Unbiased stochastic Epstein–Nesbet correction in semistochastic heat-bath CI

Premises and notation

The Hamiltonian H is a real symmetric matrix in a basis of orthonormal Slater determinants. Heat-bath configuration interaction (CI) divides this basis into a variational space V of M determinants, labelled i and j, and the external determinants, labelled a. The block of H inside V has a nondegenerate lowest eigenvalue E₀ with a real normalised eigenvector c.

We take the selection of V as finished at a threshold ε₁, which means that |H_ai c_i| < ε₁ for every i and every external a. We also take all c_i to be nonzero and all denominators

Δ_a = E₀ − H_aa

to be negative. V, c and E₀ stay fixed throughout. Angle brackets ⟨…⟩ denote the mean over random draws, and an estimator is called unbiased if its mean equals the quantity estimated. Energies are in hartree (Eh).

Problem 1. The correction as a quadratic form

The Epstein–Nesbet reference Hamiltonian H₀ keeps the whole block of H inside V and the diagonal elements H_aa outside it. Its other elements are zero. Find the second-order energy, and write its screened version as a double sum over V.

Solution

The vector c, extended by zeros, is an eigenvector of H₀ with eigenvalue E₀. Each external determinant is an eigenvector of H₀ with eigenvalue H_aa. The perturbation H − H₀ vanishes inside V, so the first-order energy is zero and the other eigenvectors of the V block are not coupled to c. The coupling of c to determinant a is Σ_i H_ai c_i. Nondegenerate Rayleigh–Schrödinger perturbation theory then gives

E₂ = Σ_a (Σ_i H_ai c_i)² / Δ_a.

Heat-bath screening at a threshold ε keeps the terms

x_ai = H_ai c_i if |H_ai c_i| ≥ ε, and x_ai = 0 otherwise.

The screened correction is

E₂(ε) = Σ_a (Σ_i x_ai)² / Δ_a,   (1)

and E₂(0) is the unscreened one. Expanding the square and summing over a first gives

E₂(ε) = Σ_i Σ_j K_ij, with K_ij = Σ_a x_ai x_aj / Δ_a.   (2)

The matrix K is symmetric and depends on ε. In (1) each inner sum has to be complete before it is squared. A single pass through V therefore stores one partial sum for every external determinant that it reaches. Drawing a small sample from V shortens this list.

Problem 2. Moments of the counts

A batch consists of N_d ≥ 2 independent draws from V, with replacement. Each draw returns determinant i with probability p_i > 0, where Σ_i p_i = 1. Let w_i be the number of times that i is drawn, so that Σ_i w_i = N_d. Find ⟨w_i⟩, ⟨w_i w_j⟩ for i ≠ j, and ⟨w_i²⟩.

Solution

Introduce one variable t_i per determinant. One draw has the generating function Σ_i p_i t_i, and the generating functions of independent draws multiply:

G = ⟨Π_i t_i^(w_i)⟩ = (Σ_i p_i t_i)^N_d.

Differentiate and then set every t_i to 1. One derivative with respect to t_i brings down w_i on the left and N_d p_i on the right. A second derivative with respect to t_j, j ≠ i, brings down w_j on the left and (N_d − 1) p_j on the right. Hence

⟨w_i⟩ = N_d p_i,
⟨w_i w_j⟩ = N_d(N_d − 1) p_i p_j for i ≠ j.   (3)

Two derivatives with respect to the same t_i give ⟨w_i(w_i − 1)⟩ = N_d(N_d − 1) p_i², so

⟨w_i²⟩ = N_d(N_d − 1) p_i² + N_d p_i.   (4)

The last term of (4) comes from pairing a draw with itself. It has no counterpart in (3), because one draw cannot return two different determinants.

Problem 3. The bias of a squared estimate

By (3), Σ_i w_i x_ai/(N_d p_i) is an unbiased estimator of the inner sum in (1). Inserting it there gives the naive estimator

S_naive = Σ_a [Σ_i w_i x_ai/(N_d p_i)]² / Δ_a.

Find the size and the sign of its bias.

Solution

In terms of K,

S_naive = Σ_i Σ_j w_i w_j K_ij / (N_d² p_i p_j).

Use (3) for i ≠ j and (4) for i = j. The parts proportional to N_d(N_d − 1) rebuild the full double sum (2), and the last term of (4) is left over:

⟨S_naive⟩ = (1 − 1/N_d) E₂(ε) + (1/N_d) Σ_i K_ii/p_i.

The bias is therefore

⟨S_naive⟩ − E₂(ε) = (1/N_d) [Σ_i K_ii/p_i − E₂(ε)].   (5)

To find its sign, write the bracket as

Σ_a [Σ_i x_ai²/p_i − (Σ_i x_ai)²] / Δ_a.

The Cauchy–Schwarz inequality with Σ_i p_i = 1 gives (Σ_i x_ai)² ≤ Σ_i x_ai²/p_i. Each numerator is thus nonnegative, and each Δ_a is negative. The naive estimator lies too low on average, unless x_ai/p_i is independent of i for every a. Averaging many batches of the same size leaves this bias unchanged, since every batch has the same mean.

Problem 4. The unbiased estimator

(a) Construct an estimator S(ε) with mean E₂(ε) for every N_d ≥ 2, in a form that needs no double loop over the sample.

(b) Check it by listing all outcomes for two variational determinants and one external determinant. Take x_a1 = 2, x_a2 = 1 and Δ_a = −1 in an arbitrary energy unit, with p₁ = p₂ = 1/2 and N_d = 2.

Solution

(a) Treat the off-diagonal and diagonal parts of (2) separately. Multiply each off-diagonal term by w_i w_j/⟨w_i w_j⟩ and each diagonal term by w_i/⟨w_i⟩. Both factors have mean 1, so

S(ε) = Σ_(i≠j) w_i w_j K_ij / [N_d(N_d − 1) p_i p_j] + Σ_i w_i K_ii / (N_d p_i)   (6)

has mean E₂(ε). The first sum runs over ordered pairs.

Now insert K from (2). For fixed a put b_i = w_i x_ai/p_i and use

Σ_(i≠j) b_i b_j = (Σ_i b_i)² − Σ_i b_i².

Bring the diagonal part of (6) to the common denominator N_d(N_d − 1), which gives it a factor N_d − 1. The result is

S(ε) = [1/(N_d(N_d − 1))] Σ_a (A_a² + C_a) / (E₀ − H_aa),   (7)

A_a = Σ_i w_i x_ai/p_i,

C_a = Σ_i [w_i(N_d − 1)/p_i − w_i²/p_i²] x_ai²,

and it satisfies

⟨S(ε)⟩ = E₂(ε).

For ε = 0, where x_ai = H_ai c_i, this mean is the unscreened Epstein–Nesbet correction. The proof used independent draws with replacement, N_d ≥ 2, positive p_i, and values of x_ai and Δ_a that do not depend on the draws.

Determinants with w_i = 0 drop out of A_a and C_a. A batch therefore needs one pass over the distinct determinants drawn, with two running sums for each external determinant that they reach.

(b) Here E₂ = −(2 + 1)² = −9. The three outcomes are:

(w₁, w₂) = (2, 0), probability 1/4: S_naive = −16, S = −8
(w₁, w₂) = (1, 1), probability 1/2: S_naive = −9, S = −13
(w₁, w₂) = (0, 2), probability 1/4: S_naive = −4, S = −2

The mean of S is −9, as required. The mean of S_naive is −19/2, and its bias agrees with (5), which gives (−10 + 9)/2 = −1/2.

Problem 5. The noise of one batch

Find the variance σ² of S(ε), and the number of independent batches needed for a standard error of at most τ.

Solution

Put d_i = K_ii/p_i and define a symmetric function of two determinants:

h_ij = (d_i + d_j)/2 + K_ij/(p_i p_j) for i ≠ j,
h_ii = d_i.

Sum h over all N_d(N_d − 1) ordered pairs of different draws. A pair of different determinants i, j occurs w_i w_j times, and the terms (d_i + d_j)/2 add up to (N_d − 1) Σ_i w_i d_i. Comparison with (6) shows that S is the average of h over the N_d(N_d − 1)/2 unordered pairs of draws.

With one draw fixed at i, the mean of h is g_i = Σ_j p_j h_ij, and Σ_i p_i g_i = E₂(ε). Define

ζ₁ = Σ_i p_i g_i² − E₂(ε)²,
ζ₂ = Σ_i Σ_j p_i p_j h_ij² − E₂(ε)².   (8)

The variance of an average is the average of all covariances between its terms. The value of h for a given pair of draws has covariance ζ₂ with itself. It has covariance ζ₁ with each of the 2(N_d − 2) pairs that share one draw with it, because the two unshared draws are independent. Pairs with no draw in common are independent and contribute zero. Adding these covariances and dividing by the number of pairs gives

σ² = [2ζ₂ + 4(N_d − 2) ζ₁] / [N_d(N_d − 1)].   (9)

The average of B independent batches has the standard error σ/√B. The target is met for

B ≥ σ²/τ².   (10)

Since h is linear in K, multiplying K by a factor f multiplies σ by |f| and the bound (10) by f².

Problem 6. Sampling the difference from a deterministic sum

Choose a loose threshold ε_d with ε < ε_d < ε₁, and evaluate E₂(ε_d) from (1) without sampling. Use it to build an unbiased estimator of E₂(ε). Find the variance, and show why both thresholds should be applied to the same batch.

Solution

Define the semistochastic estimator

S_semi = E₂(ε_d) + [S(ε) − S(ε_d)].   (11)

Problem 4 holds at either threshold, so

⟨S_semi⟩ = E₂(ε_d) + E₂(ε) − E₂(ε_d) = E₂(ε).

The choice of ε_d thus has no effect on the mean.

If both terms in the bracket use the same counts w_i, the linearity of (6) makes the bracket equal to (6) with K replaced by δK = K(ε) − K(ε_d). Split x_ai = y_ai + z_ai, where y holds the terms of magnitude at least ε_d and z holds those from ε up to ε_d. Then

δK_ij = Σ_a (y_ai z_aj + z_ai y_aj + z_ai z_aj) / Δ_a.

The products of two large terms have cancelled within each batch. Every remaining product contains a factor smaller in magnitude than ε_d. The variance σ_semi² follows from (8) and (9), with δK in place of K and E₂(ε) − E₂(ε_d) in place of E₂(ε). It vanishes when ε_d is lowered to ε, because δK is then zero.

The same variance can be written as

σ_semi² = Var S(ε) + Var S(ε_d) − 2 Cov[S(ε), S(ε_d)].

The subtraction lowers the noise if the covariance exceeds half of Var S(ε_d). With separate, independent batches the covariance would be zero and the two variances would add.

The bracket in (11) can be formed as the difference of two evaluations of (7). Inserting z alone into (7) would lose the cross terms in δK, whose contribution to the energy is 2 Σ_a (Σ_i y_ai)(Σ_i z_ai)/Δ_a.

Problem 7. Butadiene: the size of the sums

Butadiene, C₄H₆, is treated with 22 correlated electrons in 82 spatial orbitals. Take equal numbers of electrons of the two spins and make no use of spatial symmetry. Count all determinants, and count those that H can couple to a given one. Then bound the number of external determinants reached from an assumed variational space of M = 1.0101 × 10⁷ determinants, and from a batch of N_d = 5000 draws.

Solution

Each spin has o = 11 occupied and v = 71 empty orbitals. With binom(n, k) for the binomial coefficient, the number of determinants is

binom(o + v, o)² = 1.96 × 10²⁶.

By the Slater–Condon rules, a Hamiltonian with one- and two-electron terms couples determinants that differ in at most two spin orbitals. From a given determinant there are

single excitations: 2ov = 1562
same-spin double excitations: 2 binom(o, 2) binom(v, 2) = 273350
opposite-spin double excitations: (ov)² = 609961

Their total is n_c = 884873. A pass through all of V reaches at most M n_c = 8.94 × 10¹² external determinants, and one batch reaches at most N_d n_c = 4.42 × 10⁹. The second bound does not depend on M.

Problem 8. A model for the couplings

The energy and the noise depend on the values of x_ai. We assume the following model for them.

• V consists of classes s = 1, 2, 3. Class s has M_s determinants with the same magnitude |c_i| = c_s, and carries the weight ω_s = M_s c_s².
• Each class is divided into groups of m determinants. Each group has its own list of n partner determinants, numbered ρ = 1, …, n, and different groups share no partners.
• Partner ρ couples to every member of its group with |H_ai| = η/√(ρ(ρ + 1)), and the signs make H_ai c_i positive.
• Partners with H_ai c_i ≥ ε₁ are struck from the list, as the finished selection requires. The rest are the external determinants, all with Δ_a = −Γ.

Draw with probabilities proportional to |c_i|, so that a member of class s has p_s = c_s/(M₁c₁ + M₂c₂ + M₃c₃). Find E₂, the naive bias, ζ₁ and ζ₂ in closed form.

Solution

At a threshold θ, partner ρ passes the screening if ρ(ρ + 1) ≤ (c_s η/θ)². The last partner to pass is

L_s(θ) = min{n, floor[√((c_s η/θ)² + 1/4) − 1/2]}.

For θ < ε₁ the retained external determinants run from ρ = L_s(ε₁) + 1 to L_s(θ). The identity 1/(ρ(ρ + 1)) = 1/ρ − 1/(ρ + 1) makes the sum over a in (2) telescope. For i and j in the same group, including i = j, K_ij equals

k_s(θ) = −(c_s² η²/Γ) [1/(L_s(ε₁) + 1) − 1/(L_s(θ) + 1)].   (12)

Between different groups K_ij is zero. Introduce the three sums

T = Σ_s M_s k_s,  Q = Σ_s M_s k_s²/p_s,  R = Σ_s M_s k_s²/p_s².

Each row of K has m equal nonzero entries, so

E₂ = mT,   (13)

and by (5) the naive bias is (Σ_s M_s k_s/p_s − mT)/N_d.

For the variance, note that Σ_i p_i d_i = T, Σ_i p_i d_i² = Q and Σ_i d_i² = R. Each determinant has m − 1 other members in its group, which gives

g_i = (d_i + T)/2 + (m − 1) d_i = (m − 1/2) d_i + T/2.

In Σ_i Σ_j p_i p_j h_ij², the term (d_i + d_j)/2 by itself contributes (Q + T²)/2. Each ordered pair of different members of one group has h_ij = d_i + d_i/p_i and adds a further 2p_i d_i² + d_i². These additions total (m − 1)(2Q + R). From (8),

ζ₁ = (m − 1/2)² (Q − T²),
ζ₂ = (m − 1) R + (2m − 3/2) Q − (m² − 1/2) T².   (14)

The matrix δK has the same group structure as K. For the semistochastic estimator, (14) therefore holds with k_s replaced by δk_s = k_s(ε) − k_s(ε_d) in T, Q and R.

Problem 9. The model at the size of butadiene

Fill the variational space of Problem 7 with the model of Problem 8, using these assumed parameters:

class sizes M_s: 1000, 10⁵ and 10⁷
class weights ω_s: 0.85, 0.10 and 0.05
group size m = 10
list length n = 50000, which is below the limit n_c
coupling scale η = 1 Eh and energy gap Γ = 2 Eh
selection threshold ε₁ = 10⁻⁵ Eh

Use ε = 10⁻⁸ Eh, ε_d = 10⁻⁶ Eh and N_d = 5000. Find the correction, the naive bias, the number of batches for a standard error τ = 10⁻⁴ Eh with and without the deterministic part, and the number of external determinants to be stored. The results are those of the assumed model and are not properties of the molecule.

Solution

The magnitudes c_s = √(ω_s/M_s), the probabilities and the list limits are:

class 1: c_s = 0.0292, p_s = 3.49 × 10⁻⁵, L_s(ε₁) = 2914, L_s(ε_d) = 29154, L_s(ε) = 50000
class 2: c_s = 0.00100, p_s = 1.20 × 10⁻⁶, L_s(ε₁) = 99, L_s(ε_d) = 999, L_s(ε) = 50000
class 3: c_s = 7.07 × 10⁻⁵, p_s = 8.46 × 10⁻⁸, L_s(ε₁) = 6, L_s(ε_d) = 70, L_s(ε) = 7070

Energy. Equations (12) and (13) give E₂(ε) = -0.04204 Eh. The deterministic part is E₂(ε_d) = -0.03801 Eh, which leaves a difference of -0.00404 Eh to be sampled.

Bias. The naive estimator is off by −8.52 Eh, more than a hundred times the correction itself. The estimators (7) and (11) have zero bias at the same batch size.

Noise. Equations (9) and (14) give σ = 0.0114 Eh for one batch of (7), and σ_semi = 0.00111 Eh for one batch of (11). By (10), the target takes 12949 batches without the deterministic part and 124 batches with it.

The ratio σ_semi/σ = 0.0977 can be traced to the thresholds. Replacing L_s(θ) + 1 by c_s η/θ, which ignores the rounding and the cap n, turns (12) into k_s(θ) ≈ −c_s η(ε₁ − θ)/Γ. In this approximation δK = fK, with

f = (ε_d − ε)/(ε₁ − ε) = 0.0991.

By Problem 5 the noise then falls by the factor f, which agrees with the computed ratio to within 5 percent.

The full result for σ_semi is compared with the approximation fσ in the figure, where ε_d varies at fixed ε = 10⁻⁸ Eh, ε₁ = 10⁻⁵ Eh and N_d = 5000. The two stay close over the whole range, so the noise is nearly proportional to ε_d − ε. As ε_d approaches ε₁, the rounding in L_s(ε_d) shows as small steps, and the noise rises to the value σ = 0.0114 Eh of a batch without the deterministic part.

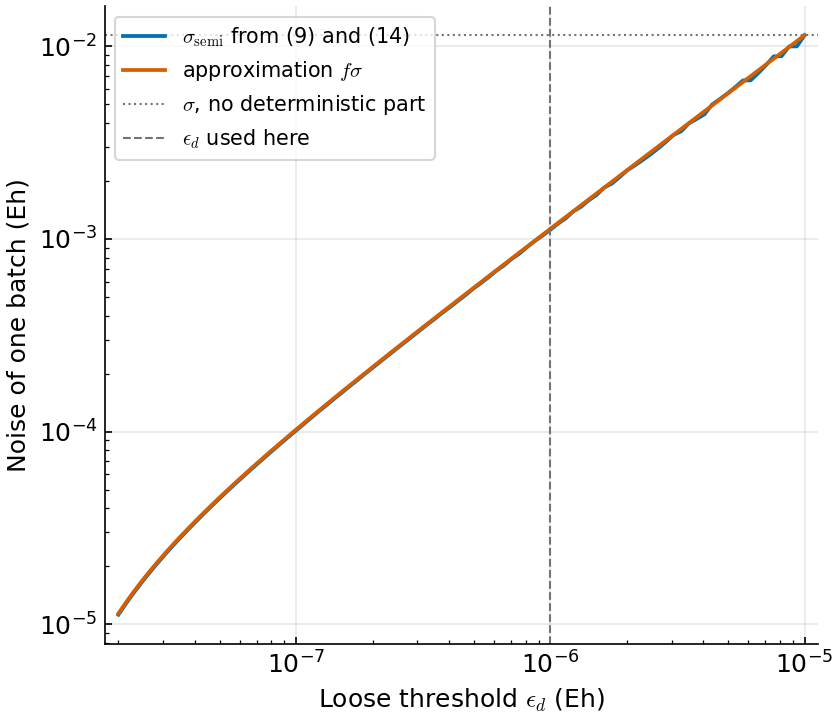

Storage. A group of class s has n_s(θ) = L_s(θ) − L_s(ε₁) external determinants at threshold θ, so a deterministic pass stores Σ_s M_s n_s(θ)/m partial sums. This is 7.57 × 10⁹ at the tight threshold and 7.56 × 10⁷ at the loose one. One draw reaches Σ_s M_s p_s n_s(ε) external determinants on average, so the mean number in a batch is at most N_d times this, or 6.79 × 10⁷.

For this model with the dimensions of butadiene, the semistochastic estimator thus gives E₂(ε) without bias and with a standard error of at most 10⁻⁴ Eh from 124 batches. Both its deterministic list and its mean batch list are more than fifty times shorter than the list for a single deterministic pass at the tight threshold.